# Creep strain while the strengthening particles coarsen

**Conventions.** I load a solder in uniaxial tension at constant true stress $\sigma$ and constant temperature. Time $t$ starts at loading, and $\varepsilon$ is the creep strain added since then, so $\varepsilon(0)=0$. Individual particles are spheres of radius $a$; their number-mean radius is $r$, with $r=r_0$ at $t=0$. The particle volume fraction $f$ stays fixed. I also take the population to be self-similar: the distribution of $a/r$ does not change with time.

## Problem 1. How far apart are the particles on a slip plane?

Particle centres are placed at random with number density $N_V$. Define the spacing on a slip plane as $L=N_A^{-1/2}$, where $N_A$ is the number of particles cut per unit area of the plane. Find $L$ in terms of $r$ and $f$.

**Solution.** A plane cuts a sphere of radius $a$ if the centre lies within $a$ of the plane on either side. Spheres of that radius therefore contribute their number density times $2a$. Averaging over all radii gives

$$N_A = 2rN_V .$$

The volume fraction fixes $N_V$. I write the mean cube as $\langle a^3\rangle = c\,r^3$. Self-similarity makes $c$ a constant, and $c=1$ would mean equal spheres. Then

$$f=\frac{4\pi}{3}\,c\,r^3N_V,\qquad N_V=\frac{3f}{4\pi c\,r^3}.$$

Inserting this,

$$N_A=\frac{3f}{2\pi c\,r^2},\qquad L=\lambda r,\qquad \lambda=\sqrt{\frac{2\pi c}{3f}} .$$

I check this through areas. The mean area of a cut is the volume per sphere divided by the mean diameter, $(4\pi c r^3/3)/(2r)=2\pi c r^2/3$. Multiplied by $N_A$, it returns $f$, as the area fraction on a random plane must.

The consequence I need is that $\lambda$ is constant in time. When the mean radius doubles at fixed fraction, the spacing doubles as well.

## Problem 2. What stress pushes a dislocation between the particles?

Treat the particles as point pins a distance $L$ apart. The dislocation has Burgers vector $b$ and constant line tension $\Gamma=Gb^2/2$, where $G$ is the shear modulus. Find the shear stress at which a segment passes between two pins, and convert it to a tensile stress with an orientation factor $M$.

**Solution.** Let the segment bow into a circular arc that subtends an angle $2\theta$ at its centre. The arc radius is $R=L/(2\sin\theta)$. The arc length $s$ and the swept area $S$ are

$$s=\frac{L\theta}{\sin\theta},\qquad S=\frac{L^2}{4}\,\frac{\theta-\sin\theta\cos\theta}{\sin^2\theta}.$$

In equilibrium, the work of the shear stress $\tau$ during a small advance equals the added line energy, $\tau b\,dS=\Gamma\,ds$. The two derivatives are

$$\frac{ds}{d\theta}=\frac{L(\sin\theta-\theta\cos\theta)}{\sin^2\theta},\qquad
\frac{dS}{d\theta}=\frac{L^2(\sin\theta-\theta\cos\theta)}{2\sin^3\theta}.$$

Their ratio is $ds/dS=2\sin\theta/L=1/R$, so

$$\tau(\theta)=\frac{2\Gamma\sin\theta}{bL}.$$

This is largest for the semicircle, $\theta=\pi/2$. Past that point the required stress falls, and the segment runs on at the stress already applied. The passing stress is therefore $2\Gamma/(bL)=Gb/L$. In tension, with Problem 1,

$$\sigma_{\rm Or}=\frac{MGb}{L}=\frac{MGb}{\lambda r}.$$

With $M$, $G$, $b$ and $\lambda$ fixed, the Orowan stress is proportional to $1/r$.

## Problem 3. How does the creep rate depend on particle size?

Take the creep law

$$\dot\varepsilon=A\left(\frac{\sigma}{\sigma_{\rm Or}}\right)^n,\qquad n>0,$$

with $A$ and $n$ independent of particle size, and $\sigma<\sigma_{\rm Or}$. Express the rate through its initial value.

**Solution.** I insert the Orowan stress from Problem 2:

$$\dot\varepsilon=A\left(\frac{\sigma\lambda r}{MGb}\right)^n .$$

At constant stress and temperature everything except $r$ is fixed. Dividing by the value at $t=0$ gives

$$\dot\varepsilon=\dot\varepsilon_0\left(\frac{r}{r_0}\right)^n,\qquad
\dot\varepsilon_0=A\left(\frac{\sigma\lambda r_0}{MGb}\right)^n .$$

The sign of the exponent makes sense. Larger particles at fixed fraction stand further apart, which lowers the Orowan stress and raises the creep rate. Doubling $r$ multiplies the rate by $2^n$.

## Problem 4. How does the mean radius grow?

Let each particle follow the diffusion-limited growth law with a linearised Gibbs–Thomson term,

$$\frac{da}{dt}=\frac{K}{a}\left(\frac1{a^*}-\frac1a\right),$$

where $K$ is a constant with the dimension of volume per time, and $a^*$ is the radius that neither grows nor shrinks. The stress does not alter $K$. Find $r(t)$ for the self-similar population.

**Solution.** Multiply every length by a factor $s$. The right-hand side is then divided by $s^2$. In a self-similar population $a^*$ is a fixed multiple of $r$, so $r$ is the one independent length and $K$ the one rate constant. The combination of these with the dimension of a velocity is $K/r^2$. Hence

$$\frac{dr}{dt}=\frac{k}{3r^2},$$

where $k$ is a fixed multiple of $K$, and the 3 is a convention that tidies the next line. The mean radius grows in coarsening, so $k>0$. Separating variables,

$$\int_{r_0}^{r}3r'^2\,dr'=k\int_0^t dt'\quad\Longrightarrow\quad r^3=r_0^3+kt .$$

I define the coarsening time $t_c=r_0^3/k$ and the reduced time $x=t/t_c$. Then

$$\frac{r}{r_0}=(1+x)^{1/3}.$$

At $t=t_c$ the mean particle volume has doubled, because $\langle a^3\rangle=c\,r^3$.

## Problem 5. What strain has accumulated by time $t$?

Combine Problems 3 and 4, integrate, and check the result at short and long times.

**Solution.** The rate at time $t$ is

$$\dot\varepsilon(t)=\dot\varepsilon_0\left(1+\frac{kt}{r_0^3}\right)^{n/3}.$$

With $dt=t_c\,dx$,

$$\varepsilon=\dot\varepsilon_0t_c\int_0^{x}(1+x')^{n/3}dx'
=\dot\varepsilon_0t_c\,\frac{(1+x)^{n/3+1}-1}{n/3+1}.$$

Since $n/3+1=(n+3)/3$, this is

$$\boxed{\;\varepsilon(t)=\dot\varepsilon_0\,\frac{r_0^3}{k}\,\frac{3}{n+3}\left[\left(1+\frac{kt}{r_0^3}\right)^{(n+3)/3}-1\right]\;}$$

*Short times.* Expanding the bracket in $x$ gives

$$\varepsilon=\dot\varepsilon_0t\left[1+\frac n6\,\frac{kt}{r_0^3}+O(x^2)\right].$$

The first term is creep with frozen particles. Letting $k\to0$ at fixed $t$ leaves this term alone.

*Long times.* For $x\to\infty$ the strain approaches a power law in time, with exponent $(n+3)/3$. One of these powers comes from the duration of the load, and the remaining $n/3$ from the rising rate.

## Problem 6. When is a strain limit reached, and how can I check a value by hand?

(a) Solve the boxed result for the time at which the strain reaches $\varepsilon_{\rm lim}$. (b) For $n>3$, find simple lower and upper bounds on $\varepsilon(t)$.

**Solution.** (a) I isolate the bracket and take the root:

$$t_{\rm lim}=\frac{r_0^3}{k}\left[\left(1+\frac{(n+3)\,k\,\varepsilon_{\rm lim}}{3\,\dot\varepsilon_0r_0^3}\right)^{3/(n+3)}-1\right].$$

The rate rises with time, so $t_{\rm lim}$ is shorter than the frozen-particle estimate $\varepsilon_{\rm lim}/\dot\varepsilon_0$.

(b) The second derivative of the rate with respect to $x$ is

$$\dot\varepsilon_0\,\frac n3\left(\frac n3-1\right)(1+x)^{n/3-2},$$

which is positive for $n>3$. The rate curve is convex. It lies above its tangent at the midpoint and below the chord between its ends. Integrating tangent and chord over the interval gives

$$\dot\varepsilon(t/2)\,t<\varepsilon(t)<\tfrac12\left[\dot\varepsilon_0+\dot\varepsilon(t)\right]t .$$

Two or three evaluations of the rate thus bracket the strain without an integral.

## Problem 7. How much does a finer starting structure help?

Keep $A$, $\sigma$, $f$, $c$, $k$ and $t$ fixed and reduce $r_0$. Does the accumulated strain go to zero within this model?

**Solution.** The initial rate itself contains $r_0$, so I first make that dependence visible. With $B=A[\sigma\lambda/(MGb)]^n$, Problem 3 gives $\dot\varepsilon_0=Br_0^n$, and the boxed result becomes

$$\varepsilon=\frac{3B}{(n+3)k}\left[(r_0^3+kt)^{(n+3)/3}-r_0^{\,n+3}\right].$$

Its derivative is

$$\frac{\partial\varepsilon}{\partial r_0}=\frac{3B\,r_0^2}{k}\left[(r_0^3+kt)^{n/3}-r_0^{\,n}\right]>0 .$$

A smaller starting radius does lower the strain. The limit $r_0\to0$, however, is not zero:

$$\varepsilon_{\rm floor}=\frac{3B}{n+3}\,k^{n/3}\,t^{(n+3)/3}
=\dot\varepsilon_0t_c\,\frac{3}{n+3}\,x^{(n+3)/3}.$$

In the last form, $\dot\varepsilon_0$, $t_c$ and $x$ belong to any one chosen $r_0$, which cancels. The floor is the strain produced by the size that the particles acquire during the hold. Lowering it at given stress, time and exponent $n$ needs a smaller $k$, a smaller $A$ or a higher Orowan stress at given radius.

## Problem 8. What are the initial Orowan stress and creep rate for Ag$_3$Sn in Sn-3.5Ag?

The alloy contains 3.5 % silver by mass and is held at 75 °C under a tensile stress of 5 MPa. Build a model of it in which all silver is bound in spherical Ag$_3$Sn particles and the matrix is tin. The atomic masses are 107.868 amu for Ag and 118.710 amu for Sn. The other parameters are assumed values for the model at the hold temperature:

| Assumed parameter | Value |
|---|---|
| particle density / matrix density, $q$ | 1.4 |
| size-distribution factor, $c$ | 1.1 |
| initial mean radius, $r_0$ | 100 nm |
| shear modulus, $G$ | 15 GPa |
| Burgers vector, $b$ | 0.3 nm |
| orientation factor, $M$ | 3 |
| creep exponent, $n$ | 6 |
| creep prefactor, $A$ | 10⁻⁷ s$^{-1}$ |
| coarsening constant, $k$ | 0.2 nm$^3$/s |

**Solution.** Each formula unit of Ag$_3$Sn carries three silver atoms. With silver mass fraction $w_{\rm Ag}$, the particle mass fraction is

$$w=w_{\rm Ag}\,\frac{3m_{\rm Ag}+m_{\rm Sn}}{3m_{\rm Ag}},$$

which gives 4.78 %. Dividing each mass by its density converts this to a volume fraction:

$$f=\frac{w}{w+q(1-w)} .$$

I get $f$ = 3.46 %. Because all silver stays bound, coarsening redistributes the compound without changing $f$.

Problem 1 then gives $\lambda$ = 8.15 and an initial spacing of 815 nm. From Problem 2, the initial Orowan stress is 16.6 MPa. The load is 0.302 of this, so the condition $\sigma<\sigma_{\rm Or}$ holds at the start. Problem 3 gives the initial creep rate $\dot\varepsilon_0$ = 7.59 × 10⁻¹¹ s$^{-1}$.

## Problem 9. How much creep strain accumulates in the model Sn-3.5Ag joint?

The load of Problem 8 acts for 10⁷ s, which is 116 days. Find (a) the final radius and rate, (b) the accumulated strain and its check by bounds, (c) the time to a strain of 1 %, and (d) the influence of the assumed $k$ and $r_0$.

**Solution.** (a) The coarsening time is $t_c=r_0^3/k$ = 5.00 × 10⁶ s, so the reduced time is $x$ = 2. The mean radius grows from 100 nm to 144 nm. The Orowan stress falls to 11.5 MPa, which is still above the load. Since it falls steadily, the condition of Problem 3 holds throughout the hold. The final creep rate is 6.83 × 10⁻¹⁰ s$^{-1}$, or 9 times the initial one.

(b) The boxed result gives

$\varepsilon$ = 0.329 %.

With frozen particles I would have found $\dot\varepsilon_0t$ = 0.0759 %. Coarsening multiplies the strain by 4.33. The bounds of Problem 6 apply because $n>3$. They are 0.304 % from the midpoint rate and 0.380 % from the average of the end rates, and the result lies between them.

The strain is unevenly spread over the hold. After half the time it has reached 0.0886 %, so the second half contributes 73.1 % of the total.

(c) Problem 6 gives $t_{\rm lim}$ = 1.65 × 10⁷ s, or 192 days. The Orowan stress at that moment is 10.2 MPa, again above the load, so the formula may be used up to this time. The frozen-particle estimate would be 1520 days, which is 7.96 times as long.

Coarsening particles are compared with frozen ones in the plot of creep strain against time, both starting from $r_0$ = 100 nm under 5 MPa, with $n$ = 6 and, for the coarsening case, $k$ = 0.2 nm$^3$/s. The two curves leave the origin with the same slope, but coarsening bends the strain upward while the frozen-particle strain stays on a straight line. When the coarsening curve reaches the limit at $t_{\rm lim}$, the frozen-particle line is only at 0.126 %.

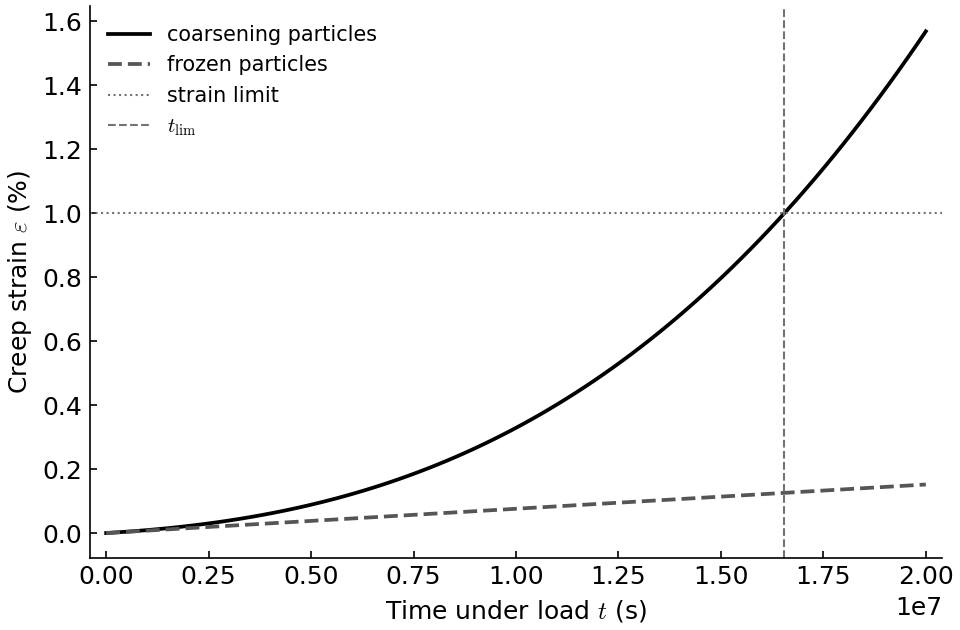

(d) Doubling $k$ at the same initial rate halves $t_c$ and doubles $x$. The strain becomes 0.784 %, a factor of 2.38. In the other direction, refining the starting particles at the original $k$ cannot bring the strain below the floor of Problem 7, here 0.101 %. That is 0.308 of the strain found in (b).

These values belong to the model with the assumed parameters in the table. The boxed formula carries over to other parameter values as long as the load and temperature are constant, the particle fraction is fixed, the population coarsens self-similarly by the cubic law, and the creep rate follows the stated power of $\sigma/\sigma_{\rm Or}$ with $\sigma_{\rm Or}\propto1/r$.